\section*{Critical current set by the supply of fresh process gas}

In a steady magnetron discharge, the current carried by gas ions is tied to the rate at which new gas atoms reach the region above the racetrack. The seven problems below derive the resulting critical current, find what can carry a discharge beyond it, and apply it to a rectangular chromium cathode in argon.

\subsection*{Model and conventions}

The racetrack has area $A$. Above it lies the ionisation zone, a slab of height $h$ bounded by the cathode below and by an outer face of area $A$ above. The following premises hold throughout.
\begin{itemize}
\item Beyond the outer face there is an ideal gas of atoms of mass $m$, at rest, with a Maxwellian velocity distribution. Its pressure $p$ and temperature $T$ stay constant.
\item Atoms cross the outer face in free flight. The net exchange of gas through the side faces is zero.
\item All ions are singly charged, and $e>0$ is the elementary charge. Currents into the cathode count as positive, and $I_g$ is the current carried by gas ions.
\item A gas particle is \emph{fresh} if it was in the zone before ignition or has entered through the outer face, and has not yet struck the cathode as an ion. It is \emph{recycled} if it has struck the cathode as an ion, has been neutralised, and is ionised and drawn to the cathode again before it leaves the zone.
\end{itemize}
The numerical examples use argon with $m=$ 39.95 amu at $p=$ 0.3 Pa and $T=$ 300 K.

\subsection*{Problem 1: How fast does gas enter the zone?}

Find the number $\Gamma$ of atoms that cross the outer face towards the cathode per unit area and time. Express it through $p$, $m$ and $T$.

\paragraph{Solution.}
Let $v_z$ be the velocity component towards the cathode and $n$ the number density of the outer gas. Atoms with $v_z>0$ enter the zone, and each velocity class contributes its density times $v_z$:
\begin{equation}
\Gamma=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v_z\,
\exp\!\left(-\frac{m v_z^2}{2k_BT}\right)dv_z .
\end{equation}
The integral equals $k_BT/m$, so
\begin{equation}
\Gamma=n\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
With the mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$ of the Maxwellian distribution this is $\Gamma=n\bar v/4$. The ideal gas law $n=p/(k_BT)$ turns it into
\begin{equation}
\Gamma=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:flux}
\end{equation}
For the argon example, $n=$ 7.24 × 10¹³ cm$^{-3}$ and $\bar v=$ 399 m/s. The flux is $\Gamma=$ 7.22 × 10¹⁷ cm$^{-2}$\,s$^{-1}$.

\subsection*{Problem 2: What current can this supply carry?}

(a) Write the balance of fresh gas in the zone and find the largest steady gas-ion current without recycling.

(b) How does this limit change when the temperature of the outer gas doubles, first at fixed pressure and then at fixed density?

\paragraph{Solution.}
(a) Let $N$ be the number of fresh gas particles in the zone, atoms and ions together. They enter at the rate $\Gamma A$. They are removed from the count when they strike the cathode as ions, which happens at the rate $I_1/e$, where $I_1$ is the current of fresh gas ions. They also leave through the outer face at some rate $\Lambda\ge0$. Hence
\begin{equation}
\frac{dN}{dt}=\Gamma A-\frac{I_1}{e}-\Lambda .
\label{eq:balance}
\end{equation}
In steady state the left side vanishes, and $I_1=e\Gamma A-e\Lambda\le e\Gamma A$. Without recycling every gas ion that strikes the cathode is fresh, so $I_g=I_1$. Inserting the flux \eqref{eq:flux} gives
\begin{equation}
I_g\le I_{\mathrm{crit}},\qquad
I_{\mathrm{crit}}=\frac{e\,p\,A}{\sqrt{2\pi m k_BT}} .
\label{eq:icrit}
\end{equation}
Equality requires $\Lambda=0$: every atom that enters must reach the racetrack as an ion. For later use, define the captured fraction
\begin{equation}
\alpha=\frac{I_1}{I_{\mathrm{crit}}},\qquad 0\le\alpha\le1
\end{equation}
in steady state.

For the argon example the limit per unit racetrack area is $I_{\mathrm{crit}}/A=$ 0.116 A/cm$^2$.

(b) At fixed $p$, equation \eqref{eq:icrit} gives $I_{\mathrm{crit}}\propto T^{-1/2}$, so doubling $T$ divides the limit by $\sqrt2$. At fixed $n$, the pressure itself is proportional to $T$, so $I_{\mathrm{crit}}\propto T^{1/2}$ and the limit is multiplied by $\sqrt2$. A temperature correction therefore needs a statement of which quantity was held constant.

\subsection*{Problem 3: Do faster ions raise the limit?}

Ions enter the cathode sheath with a speed $u$ that is set by the electron temperature $T_e$. Let the sheath be planar and collisionless, the ions cold gas ions, and the electrons Maxwellian. Does a higher $T_e$ raise the steady limit?

\paragraph{Solution.}
Under these premises the Bohm criterion requires $u\ge\sqrt{k_BT_e/m}$ at the sheath edge. With ion density $n_s$ there, the current is
\begin{equation}
I_g=e\,n_s u A .
\end{equation}
At fixed $n_s$ a larger $u$ would indeed carry more current. The density is not free, however. In steady state without recycling $I_g\le e\Gamma A$, so
\begin{equation}
n_s\le\frac{\Gamma}{u}\le
n\sqrt{\frac{k_BT}{2\pi m}}\sqrt{\frac{m}{k_BT_e}}
=n\sqrt{\frac{T}{2\pi T_e}} .
\end{equation}
The mass cancels. Doubling $T_e$ lowers this ceiling on the ion density by the factor $\sqrt2$ and leaves $I_{\mathrm{crit}}$ unchanged. 

For an assumed $k_BT_e=$ 3 eV the ceiling is $n_s/n=$ 3.70 \%, or $n_s=$ 2.68 × 10¹² cm$^{-3}$.

\subsection*{Problem 4: How long can stored gas hide the limit?}

Before ignition the zone is filled with gas at the outer density $n$. The discharge starts at $t=0$, and there is no recycling.

(a) For how long can a constant gas-ion current $I_g>I_{\mathrm{crit}}$ flow?

(b) Now let the atoms in the zone stay uniformly distributed and Maxwellian at temperature $T$. Each is ionised with a constant probability $\nu$ per unit time, and every ion reaches the cathode without delay. Find $I_g(t)$.

\paragraph{Solution.}
(a) The initial number of atoms is $N_0=nhA$. Integrate the balance \eqref{eq:balance} from $0$ to $t$ and use $\Lambda\ge0$ and $N(t)\ge0$:
\begin{equation}
\int_0^t I_g\,dt'\le eN_0+I_{\mathrm{crit}}\,t .
\end{equation}
The stored charge equals the charge supplied at the critical current during the refill time
\begin{equation}
\tau=\frac{eN_0}{I_{\mathrm{crit}}}=\frac{nh}{\Gamma}=\frac{4h}{\bar v} .
\end{equation}
A constant current above the limit can therefore last at most
\begin{equation}
t_{\max}=\tau\,\frac{I_{\mathrm{crit}}}{I_g-I_{\mathrm{crit}}} .
\label{eq:tmax}
\end{equation}

(b) The supply is $\Gamma A=N_0/\tau$. The density inside is $N/(hA)$, so by the result of Problem 1 atoms leave through the outer face at the rate $N/\tau$. Ionisation removes $\nu N$ per unit time. With $x=N/N_0$, $s=t/\tau$ and $K=\nu\tau$ the balance reads
\begin{equation}
\frac{dx}{ds}=1-(1+K)x,\qquad x(0)=1 ,
\end{equation}
with the solution
\begin{equation}
x(s)=\frac{1+K e^{-(1+K)s}}{1+K} .
\end{equation}
The current is $I_g=e\nu N=K x\,I_{\mathrm{crit}}$, that is,
\begin{equation}
\frac{I_g(t)}{I_{\mathrm{crit}}}=\frac{K}{1+K}
\left[1+K e^{-(1+K)t/\tau}\right].
\end{equation}
It starts at $K I_{\mathrm{crit}}$ and falls to $\alpha I_{\mathrm{crit}}$ with $\alpha=K/(1+K)<1$. Faster ionisation raises the initial peak in proportion to $K$, whereas the final current approaches $I_{\mathrm{crit}}$ from below.

For $K>1$ the current crosses the limit when the bracket equals $(1+K)/K$. This gives $K e^{-(1+K)t/\tau}=1/K$, hence
\begin{equation}
t_c=\frac{2\ln K}{1+K}\,\tau .
\end{equation}
With an assumed zone height $h=$ 2 cm, the refill time is $\tau=$ 0.201 ms. With an assumed $K=$ 4, the current starts at 4 times the limit, crosses it after 0.111 ms and settles at 80 \% of it. A current peak above $I_{\mathrm{crit}}$ is thus compatible with a supply that has no recycling, provided that it is short enough.

$K=\nu\tau$ is varied from curve to curve in the plot of $I_g/I_{\mathrm{crit}}$ against $t/\tau$, with no recycling and the zone initially filled at the outer density. A larger $K$ raises both the initial and the final current, but every curve settles below the critical current.

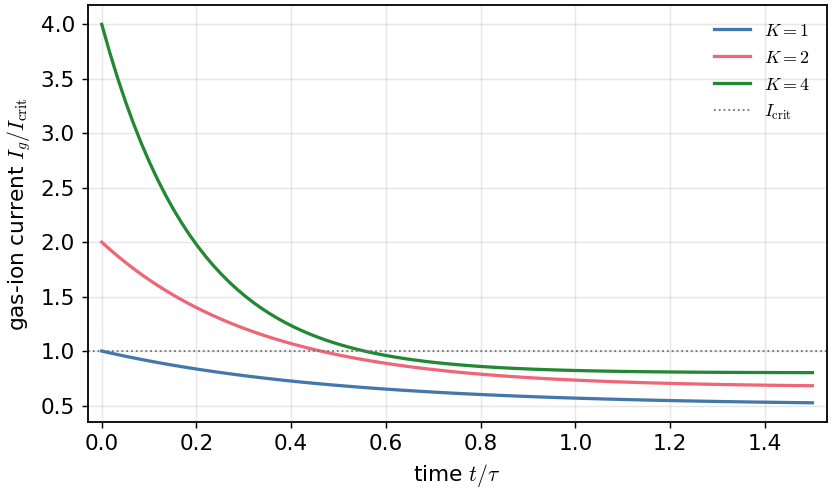

\subsection*{Problem 5: What does gas recycling add?}

After each impact on the cathode, a gas ion is recycled with probability $r<1$, whatever its earlier history. The supply of fresh gas is unaffected. Find the steady gas-ion current and the smallest $r$ that sustains a given $I_g>I_{\mathrm{crit}}$.

\paragraph{Solution.}
The first impacts carry the current $\alpha I_{\mathrm{crit}}$. Second impacts carry $r$ times as much, third impacts $r^2$ times as much, and so on. The sum is
\begin{equation}
I_g=\alpha I_{\mathrm{crit}}\sum_{k=0}^{\infty}r^k
=\frac{\alpha I_{\mathrm{crit}}}{1-r} .
\label{eq:recycle}
\end{equation}
Each captured atom strikes the cathode $1/(1-r)$ times on average and delivers one charge $e$ each time. Recycling thus multiplies the current without any increase in the flow of new atoms. Solving for $r$ and using $\alpha\le1$ gives
\begin{equation}
r=1-\frac{\alpha I_{\mathrm{crit}}}{I_g}\ge1-\frac{I_{\mathrm{crit}}}{I_g} .
\label{eq:rmin}
\end{equation}
For $r=0$ the critical current is again the upper limit.

\subsection*{Problem 6: What do metal ions and electrons add?}

Each gas ion sputters $Y_g$ metal atoms on average, and each metal ion $Y_m$. A sputtered atom returns to the cathode as an ion with probability $q$. Per impact, $\gamma_g$ electrons leave the cathode for good after a gas ion and $\gamma_m$ after a metal ion. Find the metal-ion current $I_m$ and the discharge current $I_D$ in steady state. Then state what a discharge current above the gas supply limit proves.

\paragraph{Solution.}
Metal atoms leave the cathode at the rate $(Y_gI_g+Y_mI_m)/e$. The fraction $q$ of them returns as ions, so
\begin{equation}
I_m=q\,(Y_gI_g+Y_mI_m)
\label{eq:metalbalance}
\end{equation}
and therefore
\begin{equation}
I_m=\frac{qY_g}{1-qY_m}\,I_g,\qquad qY_m<1 .
\label{eq:metal}
\end{equation}
If $qY_g I_g>0$ and $qY_m\ge1$, equation \eqref{eq:metalbalance} has no positive finite solution. Each generation of metal ions then at least reproduces itself while gas ions keep adding new ones, and a steady state is impossible with constant $q$.

An electron leaving the cathode carries current of the same sign as a positive ion arriving. The discharge current is
\begin{equation}
I_D=(1+\gamma_g)I_g+(1+\gamma_m)I_m .
\label{eq:total}
\end{equation}
Without recycling and without metal ions, $I_g\le I_{\mathrm{crit}}$ and $I_m=0$, so
\begin{equation}
I_D\le(1+\gamma_g)\,I_{\mathrm{crit}} .
\label{eq:threshold}
\end{equation}
A steady discharge current above this threshold proves that gas is recycled, that metal ions return, or both. The factor $1+\gamma_g$ matters because a current meter in the cathode lead registers $I_D$, not $I_g$.

\subsection*{Problem 7: Argon over a rectangular chromium cathode}

A rectangular chromium cathode runs in argon at 0.3 Pa and 300 K. The racetrack is a band of width $w=$ 3 cm. Its centre line consists of two straight sections of length $L=$ 80 cm joined by two semicircles of radius $R=$ 4 cm. The discharge current is a rectangular pulse of 300 A lasting 0.5 ms. The model uses assumed electron yields $\gamma_g=$ 0.1 and $\gamma_m=$ 0.02, assumed sputtering yields $Y_g=$ 1.2 and $Y_m=$ 1.0, and the zone height of Problem 4.

(a) Find $I_{\mathrm{crit}}$.

(b) Can fresh gas, including the stored gas, carry the whole pulse?

(c) If the same current is held in steady state, how much recycling or metal return does it need?

\paragraph{Solution.}
(a) The two semicircular ends form a ring with radii $R-w/2$ and $R+w/2$, whose area is $2\pi Rw$. The straight sections add $2Lw$, so
\begin{equation}
A=2w\,(L+\pi R) .
\end{equation}
This gives $A=$ 555 cm$^2$, and equation \eqref{eq:icrit} yields $I_{\mathrm{crit}}=$ 64.2 A. With electron emission, the steady threshold \eqref{eq:threshold} for the discharge current is 70.7 A. The pulse current is 4.24 times this threshold.

(b) If gas ions alone carried the pulse, their current would be $I_g=I_D/(1+\gamma_g)=$ 273 A. Equation \eqref{eq:tmax} allows such a current for at most 0.0618 ms, which is shorter than the pulse. Within the model, the stored gas cannot account for the pulse, so recycled gas ions or metal ions must take part.

(c) Consider first gas ions alone. Equation \eqref{eq:rmin} with $I_g=I_D/(1+\gamma_g)$ requires
\begin{equation}
r\ge1-\frac{(1+\gamma_g)I_{\mathrm{crit}}}{I_D} ,
\end{equation}
which is $r\ge$ 0.764. At the smallest $r$, each captured argon atom strikes the cathode 4.24 times on average.

Now let metal ions share the load. Take full capture, $\alpha=1$, so that $I_g=I_{\mathrm{crit}}/(1-r)$. Equation \eqref{eq:total} then fixes the metal-ion current, and equation \eqref{eq:metalbalance} fixes the return probability:
\begin{equation}
I_m=\frac{I_D-(1+\gamma_g)I_g}{1+\gamma_m},\qquad
q=\frac{I_m}{Y_gI_g+Y_mI_m} .
\end{equation}
At fixed $r$, a captured fraction below one would lower $I_g$ and raise $I_m$, and hence raise $q$. The values below are therefore the smallest that suffice.

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ & $I_g$ (A) & $I_m$ (A) & $q$ \\
\hline
$0$ & 64.2 & 225 & 0.745 \\
$1/4$ & 85.7 & 202 & 0.662 \\
$1/2$ & 128 & 156 & 0.502 \\
0.764 & 273 & $0$ & $0$ \\
\hline
\end{tabular}
\end{center}

The first row carries the excess by returning metal alone, the last by recycled argon alone, and the rows between them by both. The discharge current by itself does not decide between these rows, because all of them give the same $I_D$. What it does establish, under the stated premises, is that a steady current of this size exceeds what fresh argon can supply through
\begin{equation}
I_{\mathrm{crit}}=\frac{e\,p\,A}{\sqrt{2\pi m k_BT}} .
\end{equation}